Fastest bottom-up filling of a via: a wrong attempt and its correction

The attempt worked below is wrong. It drops the outer boundary layer from the diffusion path and keeps it out to the end of filling, which gives too short a filling time and a current that grows without bound.

The model

A via of constant cross-section and initial depth H fills from its floor. The remaining depth is h(t), with h(0) = H. All corrected results hold under the following premises.

(a) The suppressor stays intact on the side walls and the top surface, and is broken down on the floor, at every current used. Metal grows on the floor alone, and the floor stays flat.

(b) Each metal ion takes up z electrons, and the whole current deposits dense metal of molar volume W. Let J be the molar flux of ions per unit floor area, i the current density on the floor, both positive for deposition, and F the Faraday constant. Then

i = zFJ,  dh/dt = −WJ.  (1)

(c) Transport is one-dimensional and quasi-steady, and the liquid in the via is at rest. The flux obeys Fick's law with a constant effective coefficient D, which includes any contribution of migration.

(d) An outer boundary layer separates the mouth of the via from the stirred bath, where the ion concentration is C. Its effective thickness d > 0, referred to the cross-section of the via, is constant.

(e) The limiting flux J_L is the flux at which the ion concentration on the floor vanishes. A current programme is admissible if J ≤ sJ_L at all times, where s is a fixed fraction with 0 < s < 1.

We seek the admissible programme that fills the via soonest. The abbreviation k = sWDC is used throughout.

The example is a nickel via with H = 50 µm and z = 2, in a concentrated sulfate bath with C = 1000 mol/m³, run at s = 0.4. The assumed model parameters are D = 5 × 10⁻¹⁰ m²/s, W = 7 cm³/mol and d = 10 µm, so the numerical results belong to the model. They give k = 1.40 µm²/s.

The wrong attempt

The faulty argument runs as follows. The ratio d/H is just 0.20, so the boundary layer may be dropped and the mouth of the via held at the bath concentration. The ions then diffuse over the remaining depth alone:

J_L = DC/h.  (2, wrong)

Setting J = sJ_L in (1) gives h dh/dt = −k. Integration from h = H yields the depth and the filling time t_w:

h = √(H² − 2kt),  t_w = H²/(2k).  (3, wrong)

The current programme is

i_w = zFsDC/h = zFsDC/√(H² − 2kt).  (4, wrong)

For the example, (3) promises a full via after 893 s, starting from 77.2 mA/cm². A current held at this starting value would need H²/k, so the attempt also claims that raising the current halves the filling time for every via.

The symptom

A charge balance does not expose the error. The integral of (4) from 0 to t_w is zFH/W, which is the charge per unit area needed to fill the via.

The symptom appears at the end of filling, where (4) diverges. At h = 0 the floor is a flat electrode behind a boundary layer, and that layer can carry no more than zFDC/d, here 965 mA/cm². The programme demands more ions than the bath can deliver.

The floor concentration shows where the demand becomes impossible. Let c_m be the concentration at the mouth and c_b that on the floor. By (c) and (d) the same flux crosses the boundary layer and the via in series:

C − c_m = Jd/D,  c_m − c_b = Jh/D.

Adding the two relations eliminates c_m:

c_b = C − J(h + d)/D.  (5)

Inserting the attempt's flux J = sDC/h gives

c_b/C = 1 − s(1 + d/h).  (6)

This is negative for all depths below

h* = sd/(1 − s).  (7)

In the example h* = 6.67 µm. According to (3) this depth is reached at 877 s, with 13.3% of the via still empty. From then on the attempt requires a negative concentration. Since h* is positive for every d > 0, a thinner boundary layer postpones the contradiction without removing it.

The faulty line

The fault is in (2); the integration that follows it is correct. Setting c_b = 0 in (5) gives the true limit,

J_L = DC/(h + d).  (8)

Expression (2) exceeds (8) by the factor 1 + d/h. Dropping d therefore requires d ≪ h, whereas the attempt compared d with H. The depth h falls to zero while d stays fixed, so the boundary layer's share of the transport resistance, d/(h + d), rises from 0.167 at the start to 1 at the end.

The attempt actually runs at the fraction s(1 + d/h) of the true limit. This is already 0.48 at the start, which violates (e), and it reaches 1 at h*.

The mended derivation

With (8), premise (e) reads J ≤ sDC/(h + d). By (5) this is the same as keeping c_b ≥ (1 − s)C. Equation (1) then gives, for any admissible programme,

(h + d) dh/dt ≥ −k,

and integration from t = 0 gives

(h + d)² ≥ (H + d)² − 2kt.

Equality holds when J = sJ_L throughout. That programme leaves the smallest depth at every instant and is therefore the fastest. Its depth obeys

h + d = √((H + d)² − 2kt).  (9)

Setting h = 0 gives the shortest admissible filling time,

t_f = [(H + d)² − d²]/(2k) = (H²/2 + Hd)/(sWDC).  (10)

The current programme that achieves it is

i(t) = zFsDC/√((H + d)² − 2sWDCt),  0 ≤ t ≤ t_f.  (11)

The current rises from zFsDC/(H + d) to the finite value zFsDC/d, a factor of 1 + H/d. In the example it goes from 64.3 to 386 mA/cm² in t_f = 1250 s. The final value is the fraction s of the flat-electrode limit, and (5) gives c_b = (1 − s)C at all times. Both forms of the symptom have gone.

The plot below shows both programmes and the true limiting current density zFJ_L from (8) against the remaining depth, for the example with d = 10 µm and s = 0.4; filling proceeds from right to left. The correct programme stays at the fraction s of the limit and levels off towards 386 mA/cm². The attempt's current grows as 1/h and crosses the limit at h* = 6.67 µm, so at smaller depths it demands more ions than diffusion can supply.

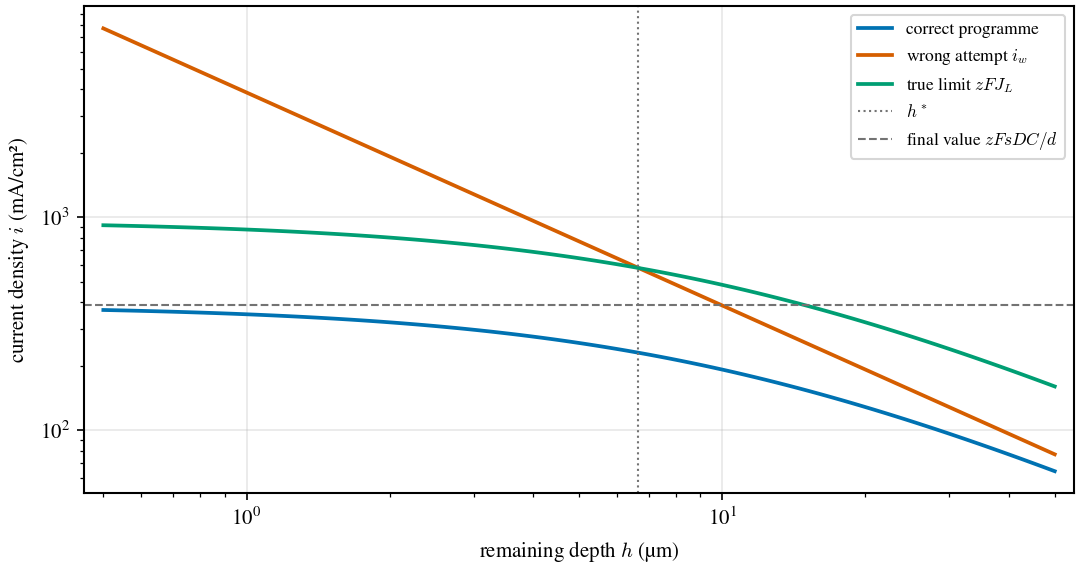

A constant current must satisfy (e) where J_L is smallest, at h = H. The largest admissible constant flux is thus sDC/(H + d), and it fills the via in

t_c = H(H + d)/k.

The gain from programming the current is

G = t_c/t_f = 2(H + d)/(H + 2d) = 1 + H/(H + 2d).  (12)

It lies between 1 and 2, tending to 2 as d/H → 0 and to 1 as d/H → ∞. In the example t_c = 2143 s and G = 1.71. The attempt's factor of 2 is the upper bound of the gain.

The size of the error

The table compares the two programmes at equal remaining depth. Current densities are in mA/cm². The last column is the floor concentration (6) that the attempt implies; the correct programme keeps c_b/C at 0.60.

h (µm) | correct i | attempt's i_w | attempt's c_b/C
50 | 64.3 | 77.2 | 0.52
25 | 110 | 154 | 0.44
10 | 193 | 386 | 0.20
5 | 257 | 772 | -0.20
2 | 322 | 1930 | -1.40

Subtracting (3) from (10) gives the error in the filling time:

t_f − t_w = Hd/k,  t_f/t_w = 1 + 2d/H.  (13)

The attempt falls short by 357 s, or 28.6% of the correct time. Measured against t_w, the correction is 2d/H = 0.40, twice the ratio on which the neglect was based. The reason is that the time per unit depth is (h + d)/k, and the mean of h over the fill is H/2.

The relative error is larger near the end. The last stretch, from h = d to h = 0, takes 3d²/(2k), while the attempt allows d²/(2k). These times are 107 s and 35.7 s in the example, and their ratio is 3 however thin the boundary layer is.

Finally, suppose that the correct programme (11) is run but switched off at the wrong time t_w. Putting 2kt = H² in (9) leaves a recess of depth

h_r = √(d² + 2Hd) − d.  (14)

In the example h_r = 23.2 µm, or 46.3% of the original depth. Because (9) is the smallest admissible depth at each instant, no admissible programme stopped at t_w leaves a shallower recess.